# Spinodal and critical point of a polydisperse Flory–Huggins solution

## Model and conventions

We describe a polymer solution as an incompressible lattice at uniform temperature $T$. A solvent molecule fills one site. The polymer consists of finitely many species $i$. A chain of species $i$ fills $r_i$ sites, and the species has volume fraction $\phi_i>0$. The total polymer fraction is $\phi=\sum_i\phi_i<1$. The Flory–Huggins free energy of mixing per site, in units of $k_BT$, is

$$f=\sum_i\frac{\phi_i}{r_i}\ln\phi_i+(1-\phi)\ln(1-\phi)+\chi\,\phi(1-\phi). \tag{1}$$

The interaction parameter $\chi$ may depend on temperature. We take it to be independent of composition and chain length.

A polymer sample is specified by its weights $w_i=\phi_i/\phi$, which stay the same when solvent is added. All segments have the same mass, so the $w_i$ are mass fractions. With $\langle g\rangle=\sum_i w_i\,g(r_i)$, the number, weight, $z$ and $z+1$ averages of the chain length are

$$r_n=\frac{1}{\langle r^{-1}\rangle},\qquad r_w=\langle r\rangle,\qquad r_z=\frac{\langle r^2\rangle}{\langle r\rangle},\qquad r_{z+1}=\frac{\langle r^3\rangle}{\langle r^2\rangle}.$$

## Problem 1. The cost of a fluctuation

A region of the mixture changes its composition from $\phi_i$ to $\psi_i$ by exchange with the rest. Find the free-energy change $D$ per site of the region, in units of $k_BT$, when the region is a vanishing part of the whole. Write $\varepsilon=\sum_i\psi_i-\phi$ for the polymer excess.

**Solution.** In this limit the free energy of the rest changes linearly with the amounts exchanged. Hence $D$ is the height of $f$ above its tangent plane:

$$D=f(\{\psi_i\})-f(\{\phi_i\})-\sum_i\frac{\partial f}{\partial\phi_i}(\psi_i-\phi_i).$$

Inserting $\partial f/\partial\phi_i=(\ln\phi_i+1)/r_i-\ln(1-\phi)-1+\chi(1-2\phi)$ gives

$$D=\sum_i\frac{1}{r_i}\left[\psi_i\ln\frac{\psi_i}{\phi_i}-\psi_i+\phi_i\right]+G(\varepsilon), \tag{2}$$

$$G(\varepsilon)=(1-\phi-\varepsilon)\ln\frac{1-\phi-\varepsilon}{1-\phi}+\varepsilon-\chi\varepsilon^2.$$

We call the mixture *locally stable* if $D\ge0$ for all $\psi_i$ close to $\phi_i$, and *globally stable* if $D\ge0$ for all compositions.

## Problem 2. The cheapest fluctuation

Minimise $D$ at fixed $\varepsilon$. Call the minimum $W(\varepsilon)$ and find its derivative.

**Solution.** At fixed $\varepsilon$ the term $G$ is constant. The sum in (2) is strictly convex in the $\psi_i$, so a stationary point under the constraint is the unique minimum. With a Lagrange multiplier $s$, the condition is $r_i^{-1}\ln(\psi_i/\phi_i)=s$, or

$$\psi_i=\phi_i\,e^{s r_i},\qquad \varepsilon=\phi\left(\langle e^{sr}\rangle-1\right). \tag{3}$$

Since $\varepsilon$ increases strictly with $s$, this defines $s(\varepsilon)$, with $s(0)=0$. Along the path (3) the sum in (2) changes by $\sum_i s\,d\psi_i=s\,d\varepsilon$, so

$$W'(\varepsilon)=s(\varepsilon)-\ln\frac{1-\phi-\varepsilon}{1-\phi}-2\chi\varepsilon. \tag{4}$$

We have $D\ge W(\varepsilon)$, with equality on the path. Local stability is therefore decided by the one function $W$ near $\varepsilon=0$.

## Problem 3. Expansion in the excess

Expand $W$ to fourth order in $\varepsilon$.

**Solution.** Put $u=\varepsilon/(r_w\phi)$. Expanding the exponential in (3) gives

$$u=s+\tfrac12 r_z s^2+\tfrac16 r_z r_{z+1}s^3+O(s^4),$$

and inverting order by order gives

$$s=u-\tfrac12 r_z u^2+\tfrac16 r_z(3r_z-r_{z+1})u^3+O(u^4).$$

Insert this in (4), expand the logarithm and integrate from $W(0)=0$:

$$W=\tfrac12A_2\varepsilon^2+\tfrac16A_3\varepsilon^3+\tfrac1{24}A_4\varepsilon^4+O(\varepsilon^5), \tag{5}$$

$$A_2=\frac{1}{1-\phi}+\frac{1}{r_w\phi}-2\chi,\qquad A_3=\frac{1}{(1-\phi)^2}-\frac{r_z}{(r_w\phi)^2},$$

$$A_4=\frac{2}{(1-\phi)^3}+\frac{r_z(3r_z-r_{z+1})}{(r_w\phi)^3}.$$

## Problem 4. The spinodal

Find the spinodal $\chi_s(\phi)$, the boundary of local stability of a given sample, and locate its extremum.

**Solution.** By (5) the mixture is locally stable for $A_2>0$ and unstable for $A_2<0$. The boundary is

$$\boxed{\;2\chi_s=\frac{1}{1-\phi}+\frac{1}{r_w\phi}\;} \tag{6}$$

and the unstable side is $\chi>\chi_s$. Samples with the same $r_w$ thus share one spinodal.

The function $\chi_s(\phi)$ is convex and diverges at both ends of $0<\phi<1$, so it has a single minimum. Its slope,

$$\frac{d\chi_s}{d\phi}=\frac12\left[\frac{1}{(1-\phi)^2}-\frac{1}{r_w\phi^2}\right],$$

vanishes at

$$\phi_m=\frac{1}{1+\sqrt{r_w}},\qquad \chi_m=\frac12\left(1+\frac{1}{\sqrt{r_w}}\right)^2. \tag{7}$$

## Problem 5. The critical point

At a critical point a second phase in equilibrium with the mixture merges with it. Locate this point and decide whether it is locally stable.

**Solution.** Two phases in equilibrium share a tangent plane of $f$. At the second phase, $D$ and all $\partial D/\partial\psi_i$ therefore vanish. By (2), $r_i^{-1}\ln(\psi_i/\phi_i)$ is then the same for all species, so this phase lies on the path (3), at some excess $\varepsilon_*$ with $W=W'=0$.

Thus $W$ has double zeros at $0$ and at $\varepsilon_*$. When they merge, the zero is at least fourfold, which requires $A_2=A_3=0$.

The condition $A_3=0$ reads $(1-\phi)/\phi=r_w/\sqrt{r_z}$. It gives $1/(1-\phi)=1+\sqrt{r_z}/r_w$ and $1/(r_w\phi)=1/r_w+1/\sqrt{r_z}$. Adding these in (6), we obtain

$$\boxed{\;\phi_c=\frac{1}{1+r_w/\sqrt{r_z}},\qquad \chi_c=\frac12\left(1+\frac{1}{\sqrt{r_z}}\right)\left(1+\frac{\sqrt{r_z}}{r_w}\right)\;} \tag{8}$$

The position of the critical point depends on the distribution through $r_w$ and $r_z$ alone.

Its stability involves one more average. Substituting $1/(1-\phi_c)=\sqrt{r_z}/(r_w\phi_c)$ in $A_4$ gives

$$A_4=\frac{r_z^2\,K}{(r_w\phi_c)^3},\qquad K=3+\frac{2}{\sqrt{r_z}}-\frac{r_{z+1}}{r_z}. \tag{9}$$

The critical point is locally stable for $K>0$ and unstable for $K<0$.

## Problem 6. Displacement from the extremum

Show that the critical point of a polydisperse sample lies on the concentrated side of the spinodal minimum.

**Solution.** The difference $r_z-r_w=\langle(r-r_w)^2\rangle/r_w$ is positive as soon as two different chain lengths are present. From (7) and (8),

$$\frac{\phi_c}{1-\phi_c}=\sqrt{\frac{r_z}{r_w}}\;\frac{\phi_m}{1-\phi_m},\qquad \chi_c-\chi_m=\frac{\left(\sqrt{r_z}-\sqrt{r_w}\right)^2}{2r_w\sqrt{r_z}}. \tag{10}$$

Hence $\phi_c>\phi_m$ and $\chi_c>\chi_m$. The spinodal passes through the critical point with the positive slope $(r_z-r_w)/(2r_w^2\phi_c^2)$.

The two points refer to different directions in composition space. Moving along the spinodal of one sample changes each species in proportion to $\phi_i$. A small fluctuation along (3) changes it in proportion to $r_i\phi_i$. For a single chain length these directions coincide, and so do the two points.

## Problem 7. The log-normal distribution

Let the weights be Gaussian in $\ln r$, with mean $\mu$ and variance $\sigma^2$. We treat this distribution as the limit of finitely many fractions, equally spaced in $\ln r$, as the spacing shrinks and the range grows.

(a) Express the results through $r_w$ and the dispersity $Q=r_w/r_n$.

(b) Show that a state on the spinodal is not globally stable if the fractions extend to sufficiently long chains.

**Solution.** (a) Equations (6) to (10) contain the distribution through its first three moments, so they pass to the limit with these moments. Completing the square in the Gaussian integral gives

$$\langle r^k\rangle=\exp\left(k\mu+\tfrac12k^2\sigma^2\right).$$

Each of $r_n$, $r_w$, $r_z$, $r_{z+1}$ is then $e^{\sigma^2}$ times the one before. Thus $Q=e^{\sigma^2}$, $r_z=Qr_w$ and $r_{z+1}=Q^2r_w$, and

$$\phi_c=\frac{1}{1+\sqrt{r_w/Q}},\qquad \chi_c-\chi_m=\frac{(\sqrt Q-1)^2}{2\sqrt{Qr_w}},\qquad K=3-Q+\frac{2}{\sqrt{Qr_w}}. \tag{11}$$

Since $r_w/Q=r_n$, the critical volume fraction equals that of a monodisperse polymer of length $r_n$.

(b) We have $G(0)=G'(0)=0$, and on the spinodal $G''(0)=1/(1-\phi)-2\chi=-1/(r_w\phi)<0$. We can therefore fix a small $\varepsilon>0$ with $G(\varepsilon)<0$. Put this whole excess into the longest fraction, of length $r_L$ and volume fraction $\phi_L$. Equation (2) becomes

$$D=\frac{1}{r_L}\left[(\phi_L+\varepsilon)\ln\left(1+\frac{\varepsilon}{\phi_L}\right)-\varepsilon\right]+G(\varepsilon).$$

Now extend the range at fixed spacing. The average $r_w$ converges, while $\ln(1/\phi_L)$ grows as $(\ln r_L)^2/(2\sigma^2)$. The first term tends to zero, and $D$ becomes negative. With such a tail, a critical point with $K>0$ is metastable: it is locally but not globally stable.

## Problem 8. A model of polypropylene in decane

Model log-normal polypropylene in decane, whose molecular mass is $M_s=$ 142 amu. Assume equal mass densities of polymer and solvent, so that a chain of mass $M$ has $r=M/M_s$. Assume a weight-average mass $M_w=$ 200000 amu and the interaction law

$$\chi(T)=\frac12+b\left(1-\frac{\Theta}{T}\right),$$

with the assumed values $b=$ 1 and $\Theta=$ 550 K. Find the spinodal minimum and the critical points for the assumed dispersities $Q=$ 2 and $Q=$ 4, and compare with $Q=1$. The results rest on these assumptions and belong to the model.

**Solution.** All three samples have $r_w=$ 1408 and hence the same spinodal (6). Because $\chi$ increases with $T$, the model mixture becomes unstable on heating. A value of $\chi$ below $\tfrac12+b$ corresponds to the temperature

$$T=\frac{\Theta}{1-(\chi-\tfrac12)/b}.$$

By (7) the spinodal minimum lies at $\phi_m=$ 0.0260 and $\chi_m=$ 0.5270. The lowest spinodal temperature is $T_m=$ 565.3 K. Equation (11) gives the critical points:

| $Q$ | $r_z$ | $\phi_c$ | $\chi_c$ | $T_c$ (K) | $K$ |
|---|---|---|---|---|---|
| 1 | 1408 | 0.0260 | 0.5270 | 565.3 | 2.05 |
| 2 | 2817 | 0.0363 | 0.5286 | 566.2 | 1.04 |
| 4 | 5634 | 0.0506 | 0.5337 | 569.2 | −0.973 |

For $Q=$ 2 the critical volume fraction is 1.40 times $\phi_m$, and the critical temperature lies 0.94 K above $T_m$. Here $K>0$, so the critical point is locally stable. By Problem 7(b) it is metastable if the tail of long chains extends far enough.

For $Q=$ 4 the point (8) has moved along the same spinodal to 1.95 times $\phi_m$ and to 3.9 K above $T_m$. Here $K<0$, so this critical point is locally unstable.

By (11), $K$ decreases monotonically with $Q$ at fixed $r_w$. For this model it changes sign at $Q=$ 3.03, which separates the samples with a locally stable critical point from those with an unstable one.

The minimum of the spinodal, at $T_m=$ 565.3 K, is a critical point only for $Q=1$: with growing dispersity the critical point climbs the concentrated branch. The figure shows this on the spinodal (6), drawn as temperature against $\phi$ for $r_w=$ 1408, $b=$ 1 and $\Theta=$ 550 K, above which all three samples are unstable. The vertical line marks $\phi_c$ for $Q=$ 3.03; critical points to its left are locally stable, and those to its right are unstable.

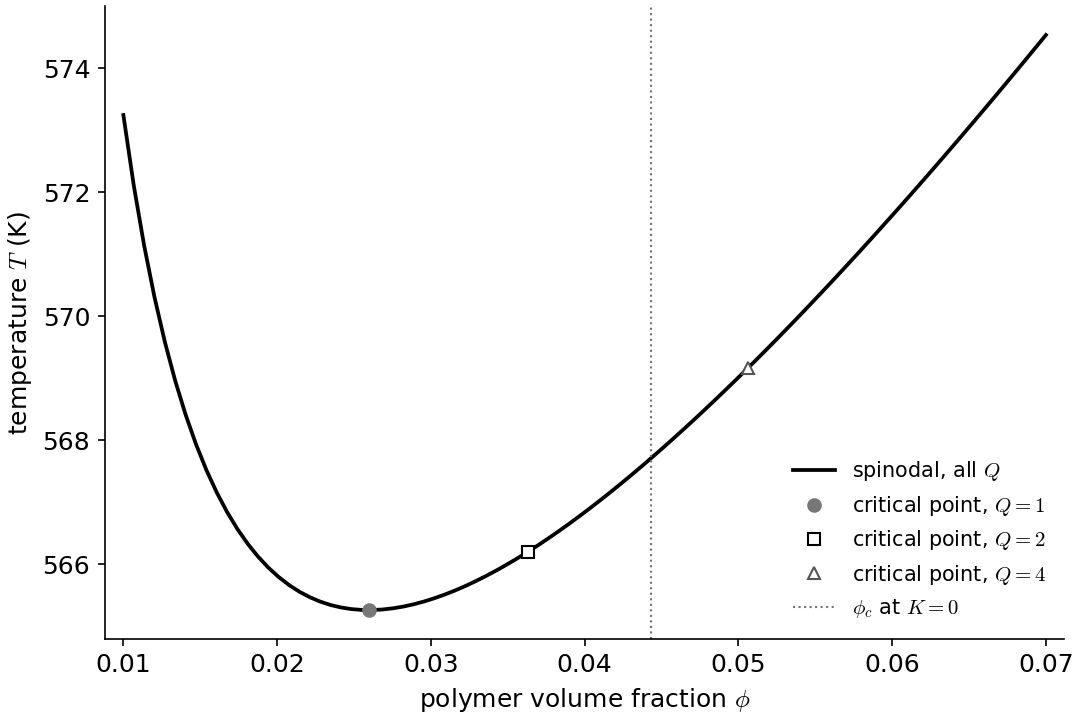

